# Largest charge left in a thin layer by a stopping ion

> **Statement.** An ion slows down continuously on a straight path of length $t$ through a homogeneous layer. Its residual range is $R(E)=aE^p$ with $a>0$ and $p>1$, from rest up to the energy of entry. The greatest energy it can leave in the layer is
> $$E_*=\left(\frac{t}{a}\right)^{1/p},$$
> and the ion that leaves it comes to rest exactly at the exit face. If each electron–hole pair costs a mean energy $w$, the mean charge generated is $Q_*=eE_*/w$.

Here $E$ is the kinetic energy with which the ion enters the layer, $E'$ the kinetic energy with which it leaves, and $\Delta E=E-E'$ the energy left behind. An ion that stops inside has $E'=0$. The elementary charge $e$ is positive.

## 1. On "residual range"

The residual range $R(E)$ is the distance that an ion of energy $E$ still travels in the layer's material before it rests. When the ion advances by $dx$, this distance shrinks by $dx$, so $dR=-dx$. The stopping power $S=-dE/dx$, a positive quantity, is therefore

$$S=\frac{dE}{dR}=\frac{1}{dR/dE}=\frac{E^{1-p}}{ap}.$$

Since $p>1$, the exponent $1-p$ is negative and $S$ falls as the energy rises. The ion loses more energy per unit length as it slows down. This property places the maximum at the exit face.

The constant $a$ has the unit of length divided by energy to the power $p$. One reference pair, a range $R_0$ at an energy $E_0$, fixes it without such a unit:

$$a=\frac{R_0}{E_0^{\,p}},\qquad E_*=E_0\left(\frac{t}{R_0}\right)^{1/p}.$$

Any other pair on the same range curve gives the same $a$, and hence the same $E_*$.

## 2. On "slows down continuously"

This premise makes the energy a definite function of position. Two ions of the same kind and the same energy have the same residual range, whatever they passed through before. Fluctuations of the energy loss are thereby excluded, and $E_*$ is a maximum over the entry energy, not over random outcomes at one entry energy.

## 3. On the energy at the exit face

Ranges subtract along the path; energies do not subtract by a fixed amount. There are two cases.

**The ion stops inside or at the exit face.** This happens when $R(E)\le t$, that is, when $aE^p\le t$ or $E\le E_*$. All its energy stays in the layer, so $\Delta E=E$.

**The ion passes through.** This happens when $R(E)>t$. At the exit face it has the residual range $R(E')=R(E)-t$. Inserting the power law gives

$$aE'^p=aE^p-t\quad\Longrightarrow\quad E'=\left(E^p-\frac{t}{a}\right)^{1/p}=\left(E^p-E_*^p\right)^{1/p}.$$

Together,

$$\Delta E=\begin{cases}E, & E\le E_*,\\[2pt] E-\left(E^p-E_*^p\right)^{1/p}, & E>E_*.\end{cases}$$

At $E=E_*$ both lines give $E_*$, so $\Delta E$ is continuous there.

## 4. On "the greatest energy"

The first line of the result above rises up to $E_*$. It remains to show that no faster ion leaves as much. A short inequality does this without calculus.

For positive $y$ and $z$, let $\varphi=y/(y+z)$, which lies between 0 and 1. Because $p>1$, we have $\varphi^p<\varphi$ and $(1-\varphi)^p<1-\varphi$. Adding these two gives $\varphi^p+(1-\varphi)^p<1$, and multiplication by $(y+z)^p$ gives

$$y^p+z^p<(y+z)^p .$$

Now take an ion that passes through, and put $y=E'$ and $z=\Delta E$. Both are positive, and their sum is $E$. Hence

$$(\Delta E)^p<E^p-E'^p=\frac{t}{a},$$

where the last equality is the subtraction of ranges from comment 3. Taking the root gives $\Delta E<E_*$ for every ion that passes through. An ion that stops before the exit face has $\Delta E=E<E_*$. The value $E_*$ is thus reached at one entry energy, $E=E_*$, for which $R(E)=t$. This proves the statement about energy.

## 5. On setting the derivative to zero

The search for a stationary point fails here, because the maximum is a corner. Below $E_*$ the slope of $\Delta E$ is 1. Above $E_*$, differentiation of $E'=(E^p-E_*^p)^{1/p}$ gives

$$\frac{dE'}{dE}=E^{p-1}\left(E^p-E_*^p\right)^{1/p-1}=\left(\frac{E}{E'}\right)^{p-1},
\qquad
\frac{d\,\Delta E}{dE}=1-\left(\frac{E}{E'}\right)^{p-1}.$$

Since $E>E'$ and $p>1$, this slope is negative. It tends to $-\infty$ as $E$ approaches $E_*$ from above, because $E'$ then tends to zero. The slope jumps from 1 to $-\infty$ and vanishes nowhere.

The shape of the drop follows by writing $E=E_*(1+\delta)$ with small $\delta>0$. Then $(1+\delta)^p-1=p\delta+O(\delta^2)$, and

$$\frac{\Delta E}{E_*}=1+\delta-\left[(1+\delta)^p-1\right]^{1/p}=1-(p\delta)^{1/p}+O(\delta).$$

As $1/p<1$, the term $(p\delta)^{1/p}$ outweighs the terms of order $\delta$ when $\delta\to0$. As the excess of energy tends to zero, the ratio of the residual energy to the excess grows without bound.

## 6. On the infinite stopping power at rest

The formula $S=E^{1-p}/(ap)$ diverges as $E\to0$, and the optimal ion reaches this limit at the exit face. The energy left is nevertheless finite. Let $r$ be the distance still to go. From $E=(r/a)^{1/p}$,

$$S(r)=\frac{dE}{dr}=\frac{1}{p\,a^{1/p}}\,r^{1/p-1}.$$

The exponent $1/p-1$ lies between $-1$ and 0, so the singularity at $r=0$ can be integrated:

$$\int_0^t S(r)\,dr=\left(\frac{t}{a}\right)^{1/p}=E_* .$$

The same integral, taken over the last stretch $s$ of the path, gives the share of the energy left there:

$$\frac{1}{E_*}\int_0^s S(r)\,dr=\left(\frac{s}{t}\right)^{1/p}.$$

Half of the energy therefore lies in the last fraction $2^{-p}$ of the path. This fraction is smaller than one half, so the deposit is weighted towards the exit face.

## 7. On "stopping power times thickness"

The product $S(E)\,t$, with $S$ taken at the entry energy, replaces the growing stopping power by its initial value. For an ion that passes through, $S$ increases along the path from $S(E)$ to $S(E')$, so

$$S(E)\,t<\Delta E<S(E')\,t .$$

When $E\to\infty$ at fixed $t$, the ratio $E'/E=[1-(E_*/E)^p]^{1/p}$ tends to 1. The two bounds then have the ratio $(E'/E)^{1-p}\to1$, and $S(E)\,t$ becomes the correct limiting form.

At the optimum it is not correct. With $t=aE_*^p$,

$$S(E_*)\,t=\frac{E_*^{1-p}}{ap}\,aE_*^p=\frac{E_*}{p}.$$

The product is too small by the factor $p$. For $E<p^{-1/p}E_*$ it is too large: there $S(E)\,t=E\,(E_*/E)^p/p$ exceeds $E$, which is the energy left.

## 8. On "$p>1$, from rest up to the energy of entry"

Both parts of this premise are needed.

**The exponent.** For $p=1$ the stopping power is the constant $1/a$, and every ion with $E\ge E_*$ leaves the same energy $t/a$. The maximum is then no longer tied to stopping at the exit face. For $0<p<1$ the inequality of comment 4 is reversed, because $\varphi^p>\varphi$, and every ion that passes through leaves more than $E_*$. In that case $S$ increases with energy, so $\Delta E>S(E')\,t$. This bound grows without limit as $E$ and $E'$ increase, and no greatest energy exists.

**The range of energies.** For a general range curve, differentiate $R(E)-R(E')=t$ with $dR/dE=1/S$. The result is

$$\frac{dE'}{dE}=\frac{S(E')}{S(E)},\qquad \frac{d\,\Delta E}{dE}=1-\frac{S(E')}{S(E)}.$$

If $S$ falls with energy all the way from rest, this slope is negative for every ion that passes through, and stopping at the exit face is optimal. If $S$ instead rises from zero at rest to a peak and then falls, an ion that barely emerges has $S(E')<S(E)$. The slope is then positive, and a somewhat faster ion leaves more energy.

A model curve in reduced units shows the change. Let the energy at residual range $\rho$ be $\varepsilon=\tfrac12\ln(1+\rho^2)$. Its stopping power is

$$\frac{d\varepsilon}{d\rho}=\frac{\rho}{1+\rho^2},$$

which peaks at $\rho=1$. Near rest $\varepsilon\approx\rho^2/2$, so the range follows a power law with $p=1/2$. Take a path of length $3/2$ and let $s$ be the residual range at the exit. The energy left is

$$F(s)=\frac12\ln\frac{1+(s+3/2)^2}{1+s^2}.$$

For two ranges $x<y$, the difference of the stopping powers is

$$\frac{y}{1+y^2}-\frac{x}{1+x^2}=\frac{(y-x)(1-xy)}{(1+x^2)(1+y^2)}.$$

With $x=s$ and $y=s+3/2$ this is $F'(s)$. It is positive while $s(s+3/2)<1$ and negative beyond, so the maximum lies at $s=1/2$. There $F=\ln2=0.693$. The ion that stops at the exit face leaves $F(0)=0.589$, which is less. The premise $p>1$ down to rest is thus what places the optimum at the exit face.

The energy left falls from its greatest value at $s=0$ for a power law with $p=2$, stays level for $p=1$, and first rises to a maximum at $s/t=1/3$ for the model curve. Each curve shows the energy left by ions that reach the exit face, divided by the energy left by the ion that just stops there, against the residual range $s$ at the exit in units of the path length $t$. For the model curve the path length is fixed at $t=3/2$; for the power laws the curves hold for any $t$.

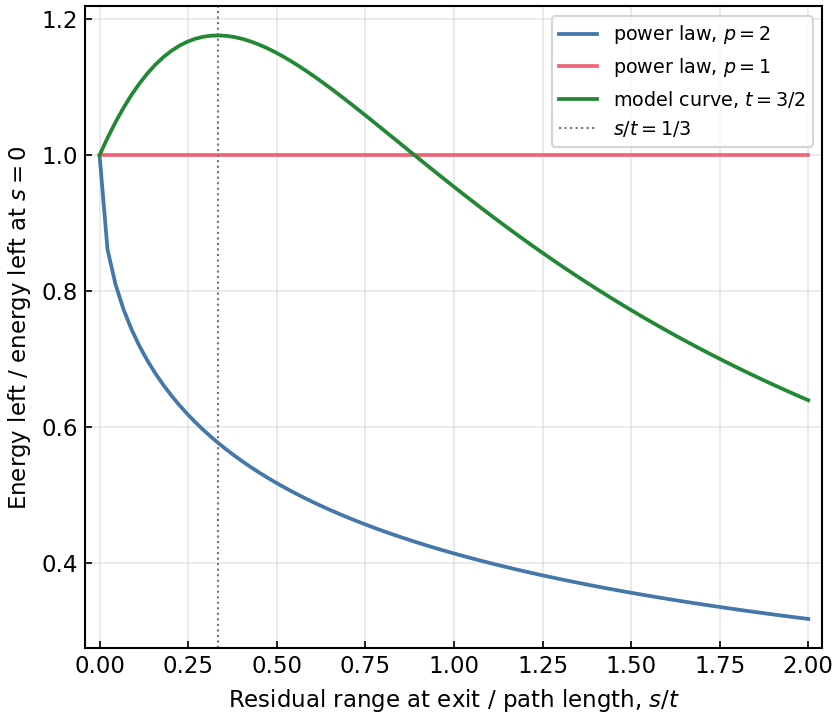

## 9. On "a straight path of length $t$"

The length in the formula is that of the path, not the thickness of the layer. In a film of thickness $d$ without lateral edges, a straight path at an angle $\theta$ to the normal has the length $t=d/\cos\theta$. At fixed angle,

$$E_*(\theta)=\left(\frac{d}{a\cos\theta}\right)^{1/p}=E_*(0)\,(\cos\theta)^{-1/p}.$$

The entry energy that gives the maximum changes by the same factor. As $\theta$ approaches a right angle, $E_*(\theta)$ grows without bound.  At normal incidence $t=d$.

The dependence on thickness is weaker than proportional. Halving $d$ multiplies $E_*$ by $2^{-1/p}$, which exceeds $1/2$ because $p>1$. The mean energy left per unit length, $E_*/t\propto t^{1/p-1}$, is larger in the thinner film.

## 10. On "the charge is $e/w$ times the energy"

The energy $w$ is the mean energy lost by the ion per electron–hole pair created. It includes the part of the loss that ends as heat. Three premises turn the energy left into charge:

- $w$ is the same at all ion energies along the path.
- The energy lost in the layer creates its pairs in the layer; secondary electrons carry none of it across the faces.
- No energy enters from tracks in neighbouring layers.

The mean number of pairs is then $N=\Delta E/w$. The electrons carry the charge $-eN$ and the holes $+eN$, so the net charge generated is zero. The quantity

$$Q=eN=\frac{e\,\Delta E}{w}$$

is the magnitude of the mean charge of either sign. Because $e/w$ is a positive constant, $Q$ and $\Delta E$ have their maximum at the same entry energy, and $Q_*=eE_*/w$. This is charge generated. It equals the charge collected if every pair is separated and its carriers reach the contacts without recombination, multiplication or added current from the device.

## 11. On putting in numbers: a model semiconductor film

Consider a model semiconductor film of thickness $d=50$ µm, entered by model ions at normal incidence, so that $t=d$. The energies below are those at the entry face of the film. The range law is assumed to hold from rest up to the highest of them, with an assumed exponent $p=1.75$ and an assumed range $R_0=100$ µm at the assumed reference energy $E_0=3000$ keV. The pair energy is assumed to be $w=3.6$ eV. The results belong to this model.

The ion that stops exactly at the exit face has the energy

$$E_*=E_0\left(\frac{d}{R_0}\right)^{1/p}=2020\ \text{keV}.$$

It creates on average $E_*/w=5.61 \times 10^{5}$ pairs. The largest mean charge of either sign is

$$Q_*=\frac{eE_*}{w}=8.98 × 10⁻¹⁴\ \text{C}.$$

Three other ions, treated with the formulas of comments 3 and 10, compare with it as follows.

| Entry energy (keV) | Residual range at entry (µm) | Exit energy (keV) | Energy left (keV) | Mean charge (C) |
|---|---|---|---|---|
| 1000 | 14.6 | 0 | 1000 | 4.45 × 10⁻¹⁴ |
| 2020 | 50 | 0 | 2020 | 8.98 × 10⁻¹⁴ |
| 2500 | 72.7 | 1290 | 1210 | 5.41 × 10⁻¹⁴ |
| 5000 | 244 | 4390 | 613 | 2.73 × 10⁻¹⁴ |

The first ion stops before the exit face and has too little energy to give. The last two pass through and take energy with them; the faster of the two leaves less. The product $S(E_*)\,d=E_*/p$ would give 1150 keV in place of 2020 keV. In this model film, one ion at normal incidence generates on average at most 8.98 × 10⁻¹⁴ C of either sign.